**Question.** At the edge of a 300 mm wafer, beside a worn silicon focus ring, the sheath thins outward with slope 0.05. Find the ion tilt, its limits and the resulting shift in a trench.

**Premises.** The coordinate $x$ points inward along the flat wafer, and $z$ points up from it. The sheath edge is at $z=s(x)$, with $\sigma=ds/dx>0$. The sheath is steady, collisionless and electron-free. The voltage $V_0$ and the entry speed $v_i$ do not vary with $x$. Singly charged ions of mass $M$ enter normal to the edge, where the field vanishes. Define $\tau=\tan\theta=v_x/|v_z|$ at the wafer.

**(a) Dimensional analysis**

The boundary conditions fix the current. The quantities $M$, $eV_0$ and $s$ form no dimensionless group, so for uniform slope
$$\tau=F(\sigma,r),\qquad r=v_i/v_f,$$
where $v_f$ is the impact speed. Trench depth $H$ and width $w$ add $H/w$.

**(b) Small slope**

Drop terms of order $\sigma^2$ and $s\,s''$. With $u=1-z/s$, the potential is $\phi=-V_0f(u)$. The downward field is $V_0f'/s$, and
$$E_x=-\partial_x\phi=\sigma(1-u)\,V_0f'/s .$$
Hence $dv_x=\sigma(1-u)\,dv$, where $v$ is the downward speed. Normal entry gives $v_x=\sigma v_i$ initially. Integration by parts yields
$$\tau=\frac{\sigma}{v_f}\int_0^1 v\,du .$$
For $v_i=0$, Child's law gives $v=v_fu^{2/3}$, so
$$\boxed{\theta\simeq\tau=\tfrac35\,\sigma}\quad\text{toward the thicker side.}$$

**(c) Slope correction, $r=0$**

For uniform slope, use polar coordinates $(\rho,\psi)$ about the line where edge and wafer planes meet. The edge is $\psi=0$ and the wafer is $\psi=\alpha=\arctan\sigma$. Potential and velocity depend on $\psi$ alone, and the density is $N(\psi)/\rho^2$. Without radial force, $v_\rho=q$ and $v_\psi=q'$. Continuity, and energy conservation with Poisson's equation, give
$$(Nq')'=Nq,\qquad N\propto(q^2+q'^2)''.$$
Insert $q\propto\psi^{5/3}(1+b\psi^2)$. The next order requires
$$35\left(\tfrac{22}{5}b+\tfrac9{25}\right)+\tfrac{22}{5}b=\tfrac35,\qquad b=-\tfrac5{66}.$$
Then $\tau=q/q'$ at $\psi=\alpha$ gives
$$\tau=\tfrac35\alpha\left(1+\tfrac{\alpha^2}{11}+\dots\right)=\tfrac35\sigma\left(1-\tfrac{8}{33}\sigma^2+\dots\right).$$
The two terms match in size at $\sigma=\sqrt{33/8}=2.03$. This marks the end of the small-slope ordering; it is not a large-slope solution.

**(d) Entry speed, first order in $\sigma$**

Along an ion path the field grows linearly in time, so $v=v_i+(v_f-v_i)t^2$, with $t$ the fraction of the transit time. Since $du\propto v\,dt$,
$$\frac{\tau}{\sigma}=\frac{\int_0^1v^2dt}{v_f\int_0^1v\,dt}=\frac{3+4r+8r^2}{5(1+2r)} .$$

- Slow entry: $\tau/\sigma=\frac35-\frac25r+\dots$
- Fast entry: $\tau/\sigma=1-\frac23(1-r)+\dots$

These lines cross at $r=\frac14$, where the entry energy is $eV_0/15$.

Tilt per unit slope, $\tau/\sigma$, is plotted against $r$ to first order in $\sigma$, together with the slow-entry and fast-entry lines. The full result touches each line at its own end and lies above both in between, with a shallow minimum at $r=$ 0.11. Where the lines cross they give 1/2, while the full result is back at its $r=0$ value of 3/5.

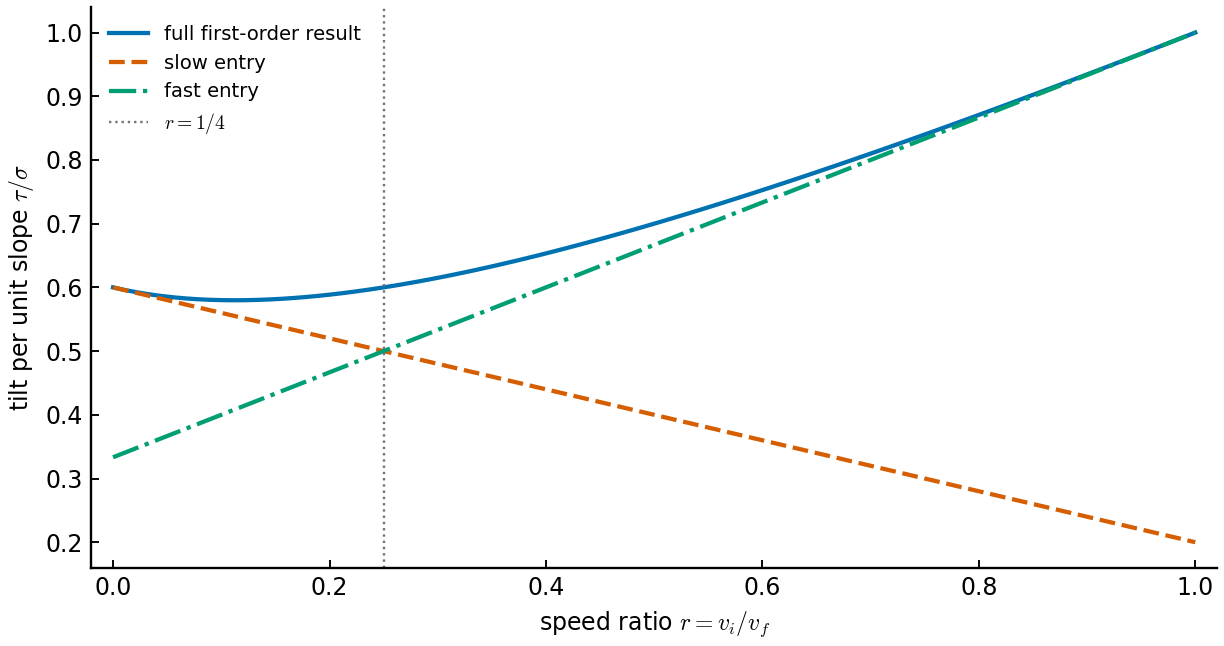

**(e) Trench depth**

In a field-free trench, ions travel straight and shift by $H\tau\simeq H\theta$. For vertical walls and tilt across the width, the directly lit floor fraction is $1-H\tau/w$ for $H<w/\tau$, and zero beyond. The crossover is $H=w/\tau$.

**(f) Numbers**

Assumed model values are $V_0=100$ V, entry energy 2 eV, $H=100$ µm and $w=5$ µm.

| Quantity | $v_i=0$ | Assumed entry energy |
|---|---:|---:|
| $r$ | 0 | 0.140 |
| $\theta$ (degrees) | 1.72 | 1.66 |
| Shift (µm) | 3 | 2.90 |
| Crossover depth (µm) | 167 | 172 |
| Lit floor fraction | 0.400 | 0.419 |

The table uses first order in $\sigma$. For $v_i=0$, the cubic term changes $\tau$ by the fraction −6.06 × 10⁻⁴. The entry-energy crossover is 6.67 eV, so the model lies on the slow-entry side. The trench floor shifts toward the wafer centre.